WORST-CASE SUPPLY DROOP UNDER RESONANT CURRENT BURSTS

PROBLEM

A wire-bonded microcontroller wakes periodically from a clock-gated sleep. The board supplies a constant voltage V0 = 1.2 V. The supply path to the die is a model with three assumed elements:

• a bond-wire loop inductance L = 4 nH between the board supply and the die rail;
• a damping resistance R = 8 Ω in parallel with L, between the same two nodes;
• an on-die capacitance C = 1 nF between the die rail and ground.

The core draws a constant current I = 40 mA from the die rail while awake and zero current while asleep. Each change of current is instantaneous. The sleep controller may choose the instants of waking and of falling asleep freely, with finitely many changes in any finite time. Before the first wake the circuit is at rest: the die rail is at V0 and no current flows in L.

The droop is v = V0 − V(rail), positive when the die rail lies below V0. The core requires v to stay below 150 mV.

(a) Find the first droop v1, which is the highest droop after a single wake that does not end.
(b) Find the least upper bound of the droop over all sequences of wakes and sleeps, and the rhythm that approaches it.
(c) In that rhythm, started from rest, which wake is the first to violate the requirement?
(d) Find the largest awake current for which every sequence meets the requirement.
(e) Show that doubling the length of every wake and every sleep in the rhythm of (b) brings the droop back to v1 at most.

RESULT

Let

Z0 = √(L/C), ω0 = 1/√(LC), ζ = Z0/(2R), ωd = ω0 √(1 − ζ²).

For 0 < ζ < 1, the first droop is

v1 = I Z0 exp(−ζ arccos ζ / √(1 − ζ²)),

and the least upper bound of the droop is

vmax = v1/(1 − q), with q = exp(−πζ/√(1 − ζ²)).

Wakes and sleeps that each last H = π/ωd approach this bound as their number grows. From rest, no finite sequence reaches it.

For the data above:

(a) v1 = 66.7 mV.
(b) vmax = 204 mV, approached with H = 6.33 ns.
(c) The third wake.
(d) 29.4 mA.
(e) With wakes and sleeps of length 2H = 12.7 ns, the droop does not exceed 66.7 mV.

SOLUTION

1. Circuit equation

The voltage across L, from the board supply to the die rail, is v. The same voltage lies across R. The capacitor delivers the current −C dV(rail)/dt = C dv/dt to the rail. With i the load current and iL the inductor current, the current balance at the die rail and the inductor law are

i = iL + v/R + C dv/dt,
v = L diL/dt.

Let u(t) be the droop when the load current steps from 0 to I at t = 0 and stays at I. Capacitor voltage and inductor current are continuous, so u(0) = 0 and iL(0) = 0. The current balance then gives u′(0) = I/C. For t > 0 the load current is constant, and differentiating the balance gives

C u″ + u′/R + u/L = 0.

Division by C, with 1/(RC) = 2ζω0 and 1/(LC) = ω0², yields

u″ + 2ζω0 u′ + ω0² u = 0.

For 0 < ζ < 1 the solution with these initial values is

u(t) = (I/(C ωd)) exp(−ζω0 t) sin(ωd t).

The numbers for the model are

Z0 = √(4 nH / 1 nF) = 2 Ω,
ω0 = 1/√(4 nH × 1 nF) = 5.00 × 10⁸ rad/s,
ζ = 2 Ω / (2 × 8 Ω) = 0.125,
ωd = 4.96 × 10⁸ rad/s.

Thus ζ < 1, and the formulas apply.

2. First droop

The derivative of u vanishes when

ωd cos(ωd t) = ζω0 sin(ωd t), that is, tan(ωd t) = √(1 − ζ²)/ζ.

The first positive solution is t1 = arccos(ζ)/ωd. There sin(ωd t1) = √(1 − ζ²), which cancels the same root in ωd. Since 1/(C ω0) = Z0,

v1 = u(t1) = I Z0 exp(−ζ arccos ζ / √(1 − ζ²)).

Advancing the time by H = π/ωd reverses the sign of the sine and multiplies the exponential by q. Therefore

u(t + H) = −q u(t).

The extrema of u consequently lie at t1, t1 + H, t1 + 2H and so on, with values v1, −q v1, q² v1 and so on. Because 0 < q < 1, the first one is the highest.

With numbers,

t1 = 2.91 ns,
I Z0 = 40 mA × 2 Ω = 80 mV,
v1 = 80 mV × 0.834 = 66.7 mV.

This answers (a). A single lasting wake meets the requirement of 150 mV.

3. Upper bound for every sequence

The circuit is linear and starts at rest, so the droops caused by the separate current steps add. Consider a wake that begins at time a and ends at time b. At a later time t it contributes

u(t − a) − u(t − b).

This is the change of u as its argument runs from t − b to t − a. A wake still in progress at time t contributes u(t − a) − u(0), the change from argument 0 to t − a. Different wakes do not overlap in time, so their ranges of argument do not overlap either.

The change of u over a range is the sum of its rises there minus the sum of its falls. Dropping the falls cannot lower the result. Hence v(t) is at most the total rise of u between arguments 0 and t.

The function u rises first from 0 to v1. Its later rises go from −q v1 to q² v1, from −q³ v1 to q⁴ v1, and so on. The total rise over all positive arguments is

v1 + (q + q²) v1 + (q³ + q⁴) v1 + … = v1 (1 + q + q² + …) = v1/(1 − q).

Up to any finite t, infinitely many of these positive rises are still missing. Therefore v(t) < v1/(1 − q) for every sequence and every finite time.

4. The rhythm that approaches the bound

Let the load current change at the times 0, H, 2H and so on, beginning with a wake. Number the changes n = 0, 1, 2, …, so that even n start a wake and odd n start a sleep. Let θ be the time since change n, with 0 ≤ θ ≤ H.

Change j contributes (−1)^j u(θ + (n − j)H). By the shift rule of step 2 this equals

(−1)^j (−q)^(n−j) u(θ) = (−1)^n q^(n−j) u(θ).

All contributions have the same sign. Their sum over j from 0 to n is

v = (−1)^n (1 + q + … + q^n) u(θ).

On 0 ≤ θ ≤ H the function u is not negative. The droop is therefore positive during wakes, while during sleeps the rail lies at or above V0. Wake number N has n = 2N − 2, and its highest droop, reached at θ = t1, is

vN = v1 (1 − q^(2N−1))/(1 − q).

As N grows, vN tends to v1/(1 − q). Together with step 3 this proves that v1/(1 − q) is the least upper bound.

For the model,

H = π/ωd = 6.33 ns,
q = 0.673,
1/(1 − q) = 3.06,
vmax = 66.7 mV × 3.06 = 204 mV.

The core wakes once every 2H = 12.7 ns in this rhythm. The lower bound of the rail voltage is V0 − vmax = 0.996 V. This answers (b).

5. The first violation

The formula for vN gives these peak droops:

Wake 1: 66.7 mV
Wake 2: 142 mV
Wake 3: 176 mV
Wake 4: 191 mV

The requirement is v < 150 mV. The second wake meets it and the third violates it. During the sleeps between them the droop is not positive, so no earlier violation occurs. This answers (c).

R is varied in the figure, which shows the peak droops of the first three wakes and the bound vmax for L = 4 nH, C = 1 nF and I = 40 mA, with H matched to each R. At the model's R = 8 Ω, the second wake stays just below the limit of 150 mV and the third lies above it. With weaker damping, that is, larger R, the bound climbs steeply while the first droop changes little.

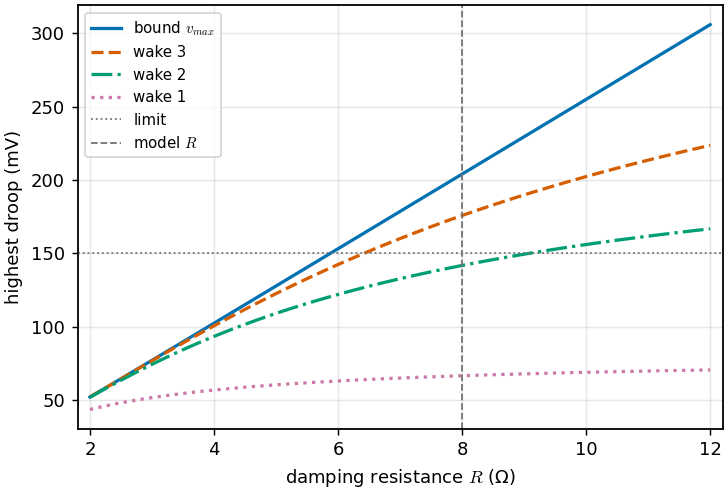

6. Permissible awake current

Both v1 and vmax are proportional to I, while q does not depend on I. Setting vmax equal to the limit vlim = 150 mV gives

Ilim = I vlim/vmax = 40 mA × 150 mV / 204 mV = 29.4 mA.

At this current the droop stays below the limit in every sequence, because the bound is not reached in finite time. At any larger current vmax exceeds the limit, and the rhythm of step 4 violates the requirement after enough wakes. Ilim is thus the largest permissible value, which answers (d).

7. Doubled wakes and sleeps

Let the current now change at the times 0, 2H, 4H and so on. Applying the shift rule twice gives u(t + 2H) = q² u(t). With θ again the time since change n, now with 0 ≤ θ ≤ 2H, the sum of all contributions is

v = (−1)^n S u(θ), with S = 1 − q² + q⁴ − … + (−q²)^n.

The terms of S alternate in sign and decrease in size, so 0 < S ≤ 1.

During a wake, v = S u(θ), and its highest value is S v1 ≤ v1. During a sleep, v = −S u(θ). Its highest value comes from the first minimum of u, which is −q v1, and equals S q v1 < v1. The droop therefore never exceeds v1 = 66.7 mV.

The core is awake for half of the time in both rhythms, so over complete cycles it draws the same average current. Lengthening each wake and each sleep from 6.33 ns to 12.7 ns changes the bound on the droop from 204 mV to 66.7 mV, and the original current of 40 mA then meets the requirement. This proves (e).